\paragraph{The statement.} An EUV secondary electron of charge $-e$ comes to thermal energy at distance $r_0$ from its parent ion of charge $+e$. No field is applied, and every contact with the ion ends in recombination. For a point sink the escape probability is
\begin{equation}
\phi(r_0)=e^{-r_c/r_0},\qquad r_c=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r k_BT}.
\label{result}
\end{equation}
The premises are one isolated pair, a fixed ion, and an unbounded uniform medium in which the electron diffuses with constant $D$ and drifts according to the Einstein relation.

\paragraph{At ``escape''.} Escape means reaching a sphere of radius $R$ before the contact sphere of radius $a$, with $R\to\infty$ afterwards. Hence $\phi(R)=1$ and $\phi(a)=0$.

\paragraph{At ``probability''.} The unknown is a function of the starting point, not a density of electrons. In a short time $dt$ the electron moves by $\boldsymbol\delta$, with mean $\mathbf v\,dt$ and variance $2D\,dt$ along each axis. Its chance of escape is the average of the chances at the places it reaches, $\phi(\mathbf r)=\langle\phi(\mathbf r+\boldsymbol\delta)\rangle$. The terms of order $dt$ give $D\nabla^2\phi+\mathbf v\cdot\nabla\phi=0$.

The Coulomb energy is $U=-k_BT\,r_c/r$, so the drift velocity is $\mathbf v=-(D/k_BT)\nabla U=-(Dr_c/r^2)\,\hat{\mathbf r}$. The constant $D$ cancels:
\begin{equation}
\phi''+\left(\frac{2}{r}-\frac{r_c}{r^2}\right)\phi'=0 .
\label{backward}
\end{equation}
Multiplication by $r^2e^{r_c/r}$ turns the left side into $(r^2e^{r_c/r}\phi')'$. Therefore $\phi'\propto e^{-r_c/r}/r^2$, whose integral is proportional to $e^{-r_c/r}$ plus a constant. The two boundary values fix
\begin{equation}
\phi(r_0)=\frac{e^{-r_c/r_0}-e^{-r_c/a}}{e^{-r_c/R}-e^{-r_c/a}}
\;\longrightarrow\;
\frac{e^{-r_c/r_0}-e^{-r_c/a}}{1-e^{-r_c/a}}\quad(R\to\infty).
\label{finite}
\end{equation}

\paragraph{At ``point sink''.} As $a\to0$, $e^{-r_c/a}$ vanishes and (\ref{finite}) becomes (\ref{result}). The attraction is what keeps a point sink effective: for $r_c\to0$ at fixed $a$, (\ref{finite}) gives $1-a/r_0$, which tends to 1 as the sink shrinks.

\paragraph{At the exponent.} Since $U(r_0)=-k_BT\,r_c/r_0$, the result equals $e^{+U(r_0)/k_BT}$. This is the reciprocal of the Boltzmann factor $e^{-U/k_BT}$, which exceeds 1 here and cannot be a probability. Nor is $r_c$ a border beyond which escape is certain: an electron starting at $r_0=r_c$ escapes with probability $1/e$.

\paragraph{Question.} A silicon dioxide film is modelled as the medium above, with an assumed relative permittivity of 4, $r_0=$ 5 nm and $T=$ 300 K. One quantity is changed at a time, the others staying fixed:
\begin{enumerate}
\item $r_0$ rises to 6 nm;
\item $T$ rises to 400 K;
\item $\varepsilon_r$ rises to an assumed 8;
\item the ion carries $+2e$ instead of $+e$;
\item the contact radius grows from zero to an assumed 1 nm;
\item $D$ doubles.
\end{enumerate}
Which way does the yield move, and by how much?

\paragraph{Reasoning: the sign.}
\begin{itemize}
\item Change 1 raises the yield. To recombine, the electron must first come in to the old starting distance, and from there it still has the old chance of escape.
\item Changes 2 and 3 raise it. They reduce $r_c$, and thus the inward drift relative to diffusion, at every radius.
\item Change 4 lowers it, because the pull doubles.
\item Change 5 lowers it, because every path to a smaller sink crosses the larger one first.
\item Change 6 does nothing, because $D$ is absent from (\ref{backward}).
\end{itemize}

\paragraph{Reasoning: the size.} The exponent contains the product $\varepsilon_rTr_0$ in its denominator. Multiplying any one of these factors by $s$ divides the exponent by $s$, so
\begin{equation}
\phi_{\mathrm{new}}=\phi^{1/s}.
\label{power}
\end{equation}
Doubling the permittivity takes the square root of the yield. Doubling the ion charge doubles $r_c$, which acts as $s=1/2$ and squares the yield.

$r_0$ runs along the horizontal axis, and the curves give the point-sink escape probability for the initial conditions ($\varepsilon_r=$ 4, $T=$ 300 K, ion charge $+e$) and for three separate changes: $\varepsilon_r=$ 8, $T=$ 400 K, or ion charge $+2e$. Every curve rises with $r_0$, as in change 1. At the marked distance of 5 nm, the higher permittivity raises the yield more than the higher temperature does, while the doubled ion charge brings it close to zero.

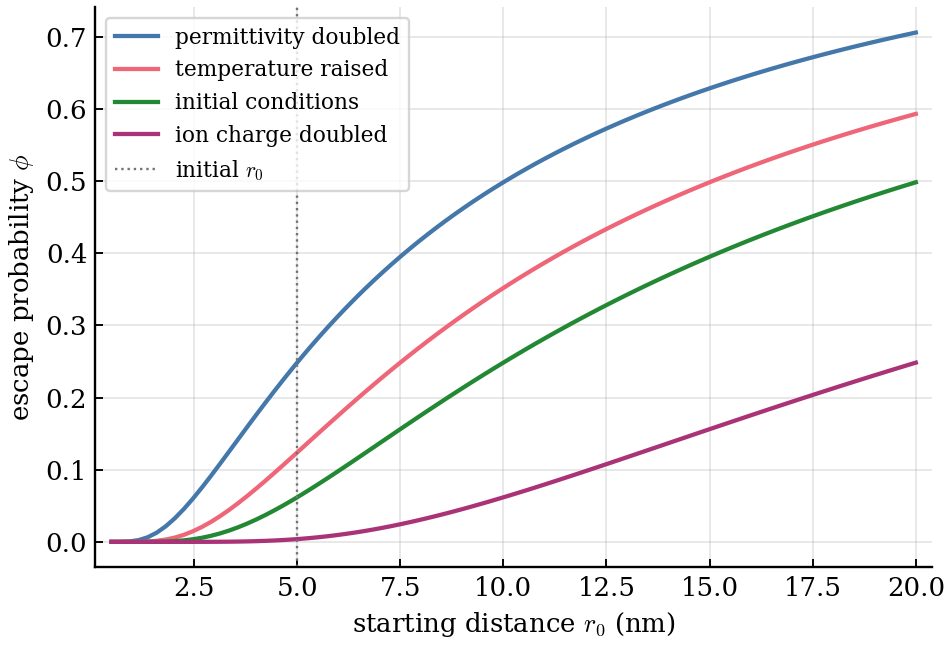

\paragraph{Calculation.} The model gives $r_c=$ 13.9 nm and an initial yield $\phi=$ 0.0617. Equation (\ref{power}) then gives:

\begin{center}
\begin{tabular}{lccc}
Change & $s$ & $\phi_{\mathrm{new}}$ & $\phi_{\mathrm{new}}/\phi$\\ \hline
1. Distance & 6/5 & 0.0982 & 1.59\\
2. Temperature & 4/3 & 0.124 & 2.01\\
3. Permittivity & 2 & 0.248 & 4.02\\
4. Ion charge & 1/2 & 0.00381 & 0.0617
\end{tabular}
\end{center}

For change 5, dividing (\ref{finite}) by (\ref{result}) gives the fraction of the initial yield that is lost:
\begin{equation}
1-\frac{\phi_{\mathrm{new}}}{\phi}=\frac{e^{r_c/r_0}-1}{e^{r_c/a}-1}.
\end{equation}
Its value is 1.4 × 10⁻⁵. Change 6 leaves the yield at 0.0617.